# Release of an oxidised wafer from a leaky electrostatic chuck

## Problem

A silicon wafer with a thick backside oxide is clamped by a monopolar chuck with a slightly conducting dielectric. The electrode is held at $V$ for a time $T$, then grounded at $t=0$. Find

1. the gap voltage just after grounding,
2. its decay time,
3. the time until the residual clamping pressure has fallen to $p_s$,
4. the same time for a wafer without the oxide,
5. the upper bound on the release time when the oxide contacts are made ever more resistive.

**Data.** The material parameters and contact resistances are assumed values of a model system.

| Quantity | Value | Status |
|---|---|---|
| Electrode voltage $V$ | 300 V | given |
| Clamping time $T$ | 120 s | given |
| Wafer diameter $D$ | 300 mm | given |
| Dielectric thickness $d$ | 0.3 mm | given |
| Gas gap $g$ | 2000 nm | given |
| Oxide thickness $w$ | 2000 nm | given |
| Release pressure $p_s$ | 100 Pa | given |
| Dielectric relative permittivity $\varepsilon_d$ | 9 | assumed |
| Dielectric resistivity $\rho_d$ | 10¹⁰ Ω m | assumed |
| Oxide relative permittivity $\varepsilon_{ox}$ | 4 | assumed |
| Gap resistance with oxide $R_g$ | 150 MΩ | assumed |
| Gap resistance without oxide | 15 MΩ | assumed |

**Model.**

- The silicon is an equipotential and stays at ground throughout. The upper surface of the dielectric is a second equipotential.
- "Gap" means everything between these two surfaces: gas and oxide. $V_g$ is the potential of the dielectric surface relative to the silicon.
- Gap leakage flows through point contacts, which have resistance but no area or capacitance. Elsewhere neither gas nor oxide conducts.
- All resistances are ohmic, fields are uniform, and the electrode is driven by an ideal voltage source. All capacitors are uncharged before clamping.

## Solution

### Circuit elements

The wafer area is $A=\pi D^2/4$ = 0.0707 m². For the dielectric,

$$R_d=\frac{\rho_d d}{A},\qquad C_d=\frac{\varepsilon_0\varepsilon_d A}{d},$$

so $R_d$ = 42.4 MΩ and $C_d$ = 18.8 nF.

Away from the contacts, gas and oxide are capacitors in series:

$$C_g=\frac{\varepsilon_0A}{s},\qquad s=g+\frac{w}{\varepsilon_{ox}}.$$

Hence $s$ = 2500 nm and $C_g$ = 250 nF.

### Node equation

Let $V_e(t)$ be the electrode voltage. The current through the dielectric equals the current through the gap:

$$\frac{V_e-V_g}{R_d}+C_d\frac{d(V_e-V_g)}{dt}=\frac{V_g}{R_g}+C_g\frac{dV_g}{dt}.$$

**Long clamping.** With $V_e=V$ and all derivatives zero, the resistors divide the voltage:

$$V_g(0^-)=V\,\frac{R_g}{R_g+R_d}.$$

**Grounding.** Integrate the node equation over the switching interval and let its length go to zero. The resistive currents are finite, so their integrals vanish. What remains is $C_d(\Delta V_e-\Delta V_g)=C_g\,\Delta V_g$. With $\Delta V_e=-V$,

$$\Delta V_g=-V\,\frac{C_d}{C_d+C_g}.$$

Therefore

$$\boxed{V_g(0^+)=V\left[\frac{R_g}{R_g+R_d}-\frac{C_d}{C_d+C_g}\right]}$$

Over a common denominator,

$$V_g(0^+)=V\,\frac{R_gC_g-R_dC_d}{(R_g+R_d)(C_d+C_g)}.$$

The layer with the longer relaxation time $RC$ sets the sign.

**Decay.** With $V_e=0$ the node equation becomes

$$(C_d+C_g)\frac{dV_g}{dt}=-\left(\frac1{R_d}+\frac1{R_g}\right)V_g,$$

so $V_g=V_g(0^+)\,e^{-t/\tau}$ with

$$\boxed{\tau=\frac{C_d+C_g}{1/R_d+1/R_g}}$$

Seen from the dielectric surface, both capacitors and both resistors lead to ground in parallel.

### Release voltage

Virtual work at fixed $V_g$ gives the attractive pressure

$$p=-\frac{V_g^2}{2A}\frac{dC_g}{dg}=\frac{\varepsilon_0V_g^2}{2s^2}.$$

Setting $p=p_s$ defines the release voltage $V_s=s\sqrt{2p_s/\varepsilon_0}$. If $|V_g(0^+)|>V_s$, the exponential reaches it at

$$\boxed{t_s=\tau\ln\frac{|V_g(0^+)|}{V_s}}$$

Otherwise the release condition is met at once and $t_s=0$.

### Numbers for the oxidised wafer

**1. Initial gap voltage.** Before grounding, $V_g(0^-)$ = 300 V × 0.779 = 234 V. The grounding step is −300 V × 0.0698 = −20.9 V. Hence

$V_g(0^+)$ = **213 V**.

The relaxation times are $R_gC_g$ = 37.6 s and $R_dC_d$ = 0.797 s. The first is longer, so the residual voltage keeps the sign of $V$. The residual pressure is 32.1 kPa, against 38.7 kPa during clamping.

**2. Decay time.** The parallel resistance is 33.1 MΩ and the total capacitance is 269 nF. Their product is

$\tau$ = **8.90 s**.

**3. Release time.** The release voltage is $V_s$ = 11.9 V, so

$t_s$ = 8.90 s × ln(213 V / 11.9 V) = **25.7 s**.

**Was the clamping long enough?** Starting uncharged, the gap voltage jumps to its capacitive share and relaxes to its resistive share with the same $\tau$. Grounding after a time $T$ then gives

$$V_g(0^+)=V\left[\frac{R_g}{R_g+R_d}-\frac{C_d}{C_d+C_g}\right]\left(1-e^{-T/\tau}\right).$$

Here $e^{-T/\tau}$ = 1.4 × 10⁻⁶. The finite clamping time shortens the release by 1.2 × 10⁻⁵ s.

### 4. Wafer without the oxide

Set $w=0$ and use the lower gap resistance; $g$ and the chuck are unchanged.

| Quantity | With oxide | Without oxide |
|---|---|---|
| $R_g$ | 150 MΩ | 15 MΩ |
| $C_g$ | 250 nF | 313 nF |
| $V_g(0^+)$ | 213 V | 61.4 V |
| $\tau$ | 8.90 s | 3.68 s |
| $V_s$ | 11.9 V | 9.51 V |
| $t_s$ | 25.7 s | **6.86 s** |

The oxide lowers $C_g$ and raises $V_s$, and both changes act towards faster release. The higher $R_g$ outweighs them: it raises the initial voltage and slows the discharge. In this model the release takes 3.75 times as long.

### 5. Upper bound for resistive contacts

Keep $w$ fixed and raise $R_g$. Both $\tau$ and $V_g(0^+)$ increase with $R_g$, hence so does $t_s$. For $R_g\to\infty$ the charge leaves through the dielectric alone:

$$\tau_\infty=R_d(C_d+C_g),\qquad V_{g,\infty}(0^+)=V\,\frac{C_g}{C_d+C_g}.$$

These are 11.4 s and 279 V. The bound is

$t_{s,\infty}$ = 11.4 s × ln(279 V / 11.9 V) = **36.1 s**.

A wait of this length after long clamping meets the pressure criterion for every value of $R_g$ that leaves a positive residual voltage, with the other data unchanged.

The release time of the oxidised wafer climbs with $R_g$ and levels off at the bound of 36.1 s, while at equal $R_g$ the wafer without oxide takes longer to release. Plotted is $t_s$ after long clamping against the gap resistance, for $V$ = 300 V, $g$ = 2000 nm and $p_s$ = 100 Pa, with an oxide of 2000 nm and with none. The points mark the two wafers compared above: the oxidised one is slower because of its higher contact resistance.

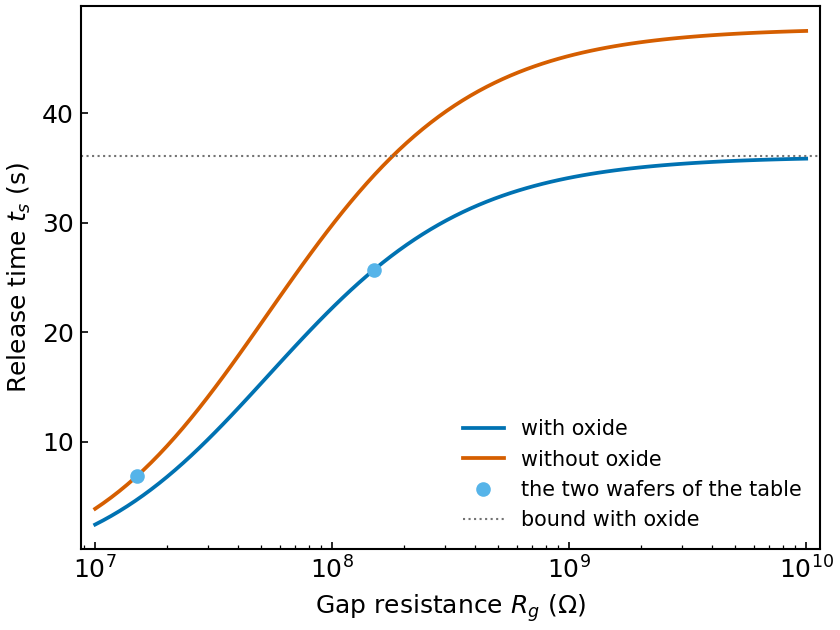

